A wave partly reflected by a barrier interferes with itself on the incoming side. Where the potential is flat, an incoming amplitude of 1 and a reflected amplitude $r$ add to $1+r$ at the crests and $1-r$ at the troughs. The ripple therefore gives the reflection probability $R=r^2$ and, without absorption, the transmission probability $T=1-r^2$. The example is an electron in a model carbon-nanotube transistor, computed from the one-dimensional Dirac equation with a prescribed band edge and no scattering by vibrations or defects.

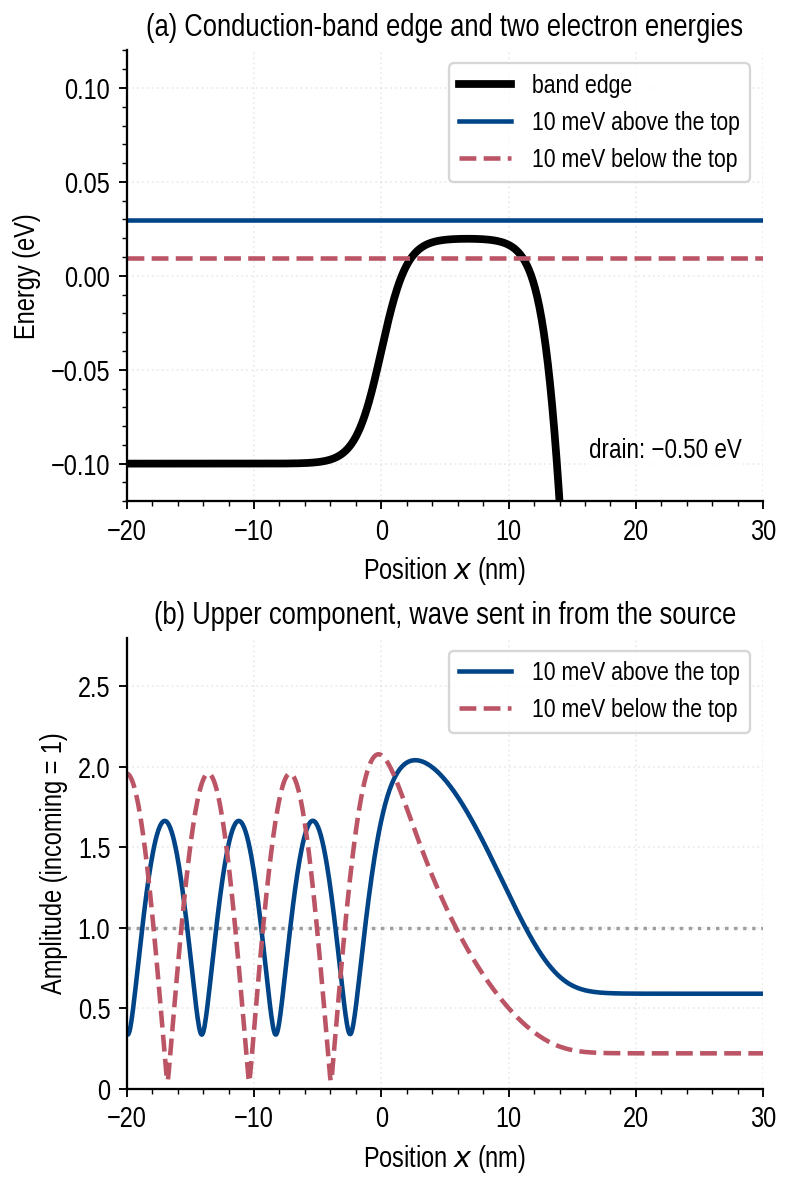

In panel (b), use the regular ripple left of $x=-5$ nm, where the band edge in (a) is flat. Half the crest-to-trough height of the solid curve is $r\approx 2/3$, so $R\approx 4/9$: an electron with enough energy to clear the barrier is still turned back almost half the time. For the dashed curve, whose energy lies below the top, the crest height minus 1 gives $r$; the resulting $T$, slightly under a tenth, is due to tunnelling.

The square of the solid curve's plateau on the right is only about 0.35, although $T\approx 5/9$. Current depends on both components of the Dirac wave, and the lower one, not drawn, is relatively larger in the drain than in the source.